# Stress relaxation of a creeping solder joint along its load line

**The statement.** A solder joint of area $A$ and height $h$ carries a shear stress $\tau$ and is loaded through an assembly of stiffness $K$ (force per displacement). A displacement is imposed at $t=0$ and then held. If the solder creeps at the shear rate $B\tau^n$ with $n>1$, the stress relaxes as

$$\tau(t)=\tau_0\left[1+(n-1)\,kB\,\tau_0^{\,n-1}t\right]^{-1/(n-1)},\qquad \frac1k=\frac1G+\frac{A}{Kh}.$$

Here $G$ is the shear modulus of the solder and $\tau_0>0$ is the stress at $t=0$. The comments below derive this law, first in a model with one joint, one lead and $n=3$.

**Comment 1: what is held fixed.** The fixed quantity is the total displacement $\Delta$ across lead and joint together. The strain of the joint is free to change. Let $\gamma$ be the engineering shear strain of the joint, so that its two faces are displaced by $h\gamma$. The premises are uniform stress in the joint, small strain, constant $A$ and $h$, a linear elastic lead, constant temperature and no inertia. Equilibrium then gives lead and joint the same force $A\tau$, and the displacements add:

$$\Delta=h\gamma+\frac{A\tau}{K},\qquad \gamma=\frac{\tau}{G}+\gamma_c .$$

The creep strain $\gamma_c$ starts at zero and grows at the rate $\dot\gamma_c=B\tau^n$.

**Comment 2: where the term $A/(Kh)$ comes from.** Eliminate $\gamma$ and divide by $h$:

$$\frac{\Delta}{h}=\tau\left(\frac1G+\frac{A}{Kh}\right)+\gamma_c=\frac{\tau}{k}+\gamma_c .$$

The factor $A$ turns stress into force, $1/K$ turns force into displacement, and $1/h$ turns displacement into strain referred to the joint. Compliances add because the two parts are in series. At $t=0$ the creep strain vanishes, so

$$\tau_0=\frac{k\Delta}{h}.$$

Since $\Delta$ is constant, differentiation gives the equation of the whole problem:

$$\dot\tau=-k\dot\gamma_c=-kB\tau^n .$$

**Comment 3: there are two slopes.** Plotted against the total joint strain, the stress moves along the load line

$$\tau=\frac{Kh}{A}\left(\frac{\Delta}{h}-\gamma\right),$$

whose slope is $-Kh/A$. Plotted against the creep strain, it moves along $\tau=k(\Delta/h-\gamma_c)$, whose slope is $-k$. The second slope enters the rate equation, because the creep law gives $\dot\gamma_c$ and not $\dot\gamma$. The two differ by the elastic strain $\tau/G$, which the joint gives back while it relaxes. Both lines end at zero stress and strain $\Delta/h$.

**Comment 4: the smallest model.** Take one joint, one lead and $n=3$. The model represents a SnPb joint under a compliant gull-wing lead at room temperature. The given sizes are $A=$ 0.1 mm², $h=$ 0.1 mm and $\Delta=$ 0.005 mm. The assumed parameters are $n=3$, $G=$ 10 GPa, $K=$ 100 N/mm and $B=$ 10⁻⁸ MPa⁻³ s⁻¹. All results that follow from them belong to this model.

The series rule gives $k=$ 99.0 MPa and $\tau_0=$ 4.95 MPa. The initial joint strain is $\tau_0/G$, so the joint takes the fraction $k/G=$ 0.00990 of the imposed displacement at $t=0$, and the lead takes the rest.

The model can be solved through its elastic energy. Per volume of solder, joint and lead together store $u=\tau^2/(2k)$. For $n=3$,

$$\dot u=\frac{\tau\dot\tau}{k}=-B\tau^4=-4k^2B\,u^2 .$$

Hence $1/u$ grows linearly in time:

$$\frac1u=\frac1{u_0}+4k^2Bt,\qquad u_0=\frac{\tau_0^2}{2k}.$$

Returning to the stress gives

$$\tau(t)=\frac{\tau_0}{\sqrt{1+2kB\tau_0^2t}} .$$

**Comment 5: the time unit has a plain meaning.** Define $t_0=1/(kB\tau_0^{n-1})$. With $\tau_0=k\Delta/h$ this becomes

$$t_0=\frac{\Delta/h}{B\tau_0^n},$$

the imposed strain divided by the initial creep rate. It is the time the joint would need to take up the whole displacement if it kept creeping at its initial rate. In the model the imposed strain is 0.0500, the initial creep rate is 1.21 × 10⁻⁶ s⁻¹, and $t_0=$ 4.12 × 10⁴ s.

The model solution is $\tau=\tau_0/\sqrt{1+2t/t_0}$. It passes through simple fractions of $\tau_0$:

| $t/t_0$ | $\tau/\tau_0$ | $t$ (s) | $\tau$ (MPa) | joint strain $\gamma$ | lead deflection (mm) |
|---|---|---|---|---|---|
| 0 | 1 | 0 | 4.95 | 4.95 × 10⁻⁴ | 0.00495 |
| 3/2 | 1/2 | 6.18 × 10⁴ | 2.48 | 0.0252 | 0.00248 |
| 4 | 1/3 | 1.65 × 10⁵ | 1.65 | 0.0335 | 0.00165 |
| 15/2 | 1/4 | 3.09 × 10⁵ | 1.24 | 0.0376 | 0.00124 |

The last two columns show the load line at work. As the lead springs back, the joint shears further, and $h\gamma$ plus the lead deflection stays equal to $\Delta$.

**Comment 6: comparison with the general statement.** For any $n>1$, separate the variables in $\dot\tau=-kB\tau^n$:

$$kB\,t=\int_{\tau}^{\tau_0}\frac{ds}{s^n}=\frac{\tau^{-(n-1)}-\tau_0^{-(n-1)}}{n-1}.$$

Solving for $\tau$ gives the general statement. The factor $n-1$ inside the bracket comes from integrating the power, and the exponent $-1/(n-1)$ comes from inverting it. At $n=3$ the factor is 2 and the exponent is $-1/2$, which is the model solution found from the energy. The quantity linear in time is $\tau^{-(n-1)}$ in general. It is proportional to $1/u$ when $n=3$.

The time to half the initial stress is

$$t_{1/2}=t_0\,\frac{2^{n-1}-1}{n-1},$$

which gives $3t_0/2$ for $n=3$, as in the table.

**Comment 7: what happens at $n=1$.** The formula has no direct meaning at $n=1$, but it has a limit. The units of $B$ depend on $n$, so hold $t_0$ fixed instead of $B$. Then

$$\lim_{n\to1}\left[1+(n-1)\frac{t}{t_0}\right]^{-1/(n-1)}=e^{-t/t_0},$$

the relaxation of a linear viscous joint. At $t=3t_0/2$ this gives $\tau/\tau_0=$ 0.223, against 1/2 for $n=3$.

The order is the same at every $t>0$: with $t_0$ fixed, a larger $n$ leaves a larger stress. To see this, put $m=n-1$ and $T=t/t_0$. Then $-\ln(\tau/\tau_0)=\ln(1+mT)/m$ is the mean of $T/(1+Ts)$ over $0<s<m$. The integrand falls with $s$, so the mean falls with $m$. The creep rate of a joint with larger $n$ drops more strongly as its stress drops.

**Comment 8: the late stress forgets the displacement.** As $t\to\infty$ at fixed $n>1$, the 1 in the bracket drops out and

$$\tau\simeq\left[(n-1)kBt\right]^{-1/(n-1)} .$$

The initial stress has cancelled, and $\Delta$ with it. The stiffness $k$ remains. For $n=3$ the ratio of this late form to the full solution is $\sqrt{1+t_0/(2t)}$. In the last row of the table it equals 1.033, so the late form lies above the full solution there.

**Comment 9: does a compliant lead slow the relaxation?** The answer depends on what is compared. At equal $\tau_0$, the rate $kB\tau_0^n$ is proportional to $k$, so a more compliant lead relaxes more slowly. At equal $\Delta$, the initial stress changes too, and

$$\tau^{-(n-1)}=\left(\frac{k\Delta}{h}\right)^{-(n-1)}+(n-1)kBt .$$

A stiffer lead has a larger $k$. This makes the first term smaller and the second term larger, so the stiffer assembly starts at the higher stress and ends at the lower one. The difference between two such expressions is linear in $t$, so the two stress curves cross once. For $n=3$ and two values $k_1$ and $k_2$, the crossing time is

$$t_\times=\frac{k_1+k_2}{2B(\Delta/h)^2k_1^2k_2^2}.$$

If the lead stiffness of the model is doubled, the initial stress becomes 9.80 MPa. The curves cross at $t_\times=$ 1.57 × 10⁴ s, where both stresses equal 3.73 MPa. This is earlier than the half-stress time of the original joint.

Which lead leaves the higher stress in the joint when both assemblies are held at the same displacement? The plot shows $\tau(t)$ for $K=$ 100 N/mm and for twice that stiffness, with $\Delta=$ 0.005 mm, $n=3$ and the other parameters of the model held fixed. The stiffer lead gives the higher stress before $t_\times$ and the lower stress after it.

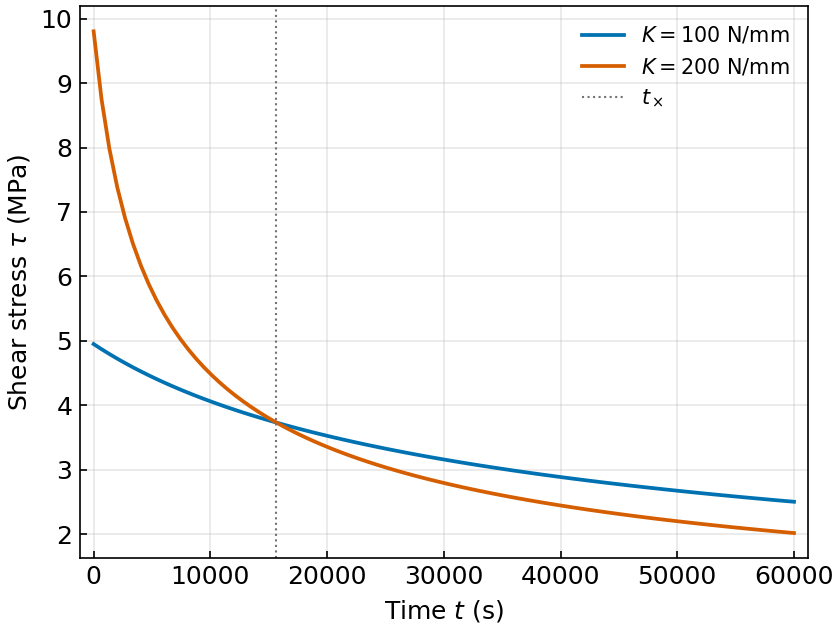

**Comment 10: where the energy goes.** During the hold the imposed displacement does no work, because its point of application stands still. The creeping joint dissipates the power $\tau\dot\gamma_c$ per volume, and $d\gamma_c=-d\tau/k$. The energy dissipated up to time $t$ is therefore

$$W(t)=Ah\int_0^t\tau\dot\gamma_c\,dt'=\frac{Ah}{2k}\left(\tau_0^2-\tau^2\right).$$

As $t\to\infty$ it tends to $Ah\tau_0^2/(2k)=\tfrac12A\tau_0\Delta$, which is the entire elastic energy stored at $t=0$. In the model this is 1.24 × 10⁻⁶ J. The lead held the fraction $1-k/G=$ 0.990 of it at the start, and all of it is dissipated in the solder. At half stress the fraction already dissipated is $1-1/4=3/4$, for every $n>1$.

**Comment 11: $B$ belongs to shear.** Suppose a creep law is stated for uniaxial tension as $\dot\varepsilon=C\sigma^n$. For an isotropic solder that follows the von Mises flow rule,

$$\dot\varepsilon_{ij}=\tfrac32\,C\,\sigma_e^{\,n-1}s_{ij},\qquad \sigma_e=\sqrt{\tfrac32 s_{ij}s_{ij}},$$

where $s_{ij}$ is the stress deviator and repeated indexes are summed. In pure shear $s_{12}=s_{21}=\tau$, so $\sigma_e=\sqrt3\,\tau$. The engineering shear rate is $\dot\gamma_c=2\dot\varepsilon_{12}$, and therefore

$$B=3^{(n+1)/2}\,C .$$

For $n=3$ the factor is 9. Inserting $C$ in place of $B$ would make $t_0$ nine times too long at the same $k$ and $\tau_0$.

**Comment 12: if the joint creeps during loading.** Suppose creep strain $\gamma_{c0}$ has accumulated before the hold begins. The rate equation is unchanged, so the relaxation law still holds, with the stress at the start of the hold

$$\tau_0=k\left(\frac{\Delta}{h}-\gamma_{c0}\right).$$

The time unit remains $t_0=1/(kB\tau_0^{n-1})$. Its meaning becomes the remaining strain $\Delta/h-\gamma_{c0}$ divided by the creep rate at the start of the hold.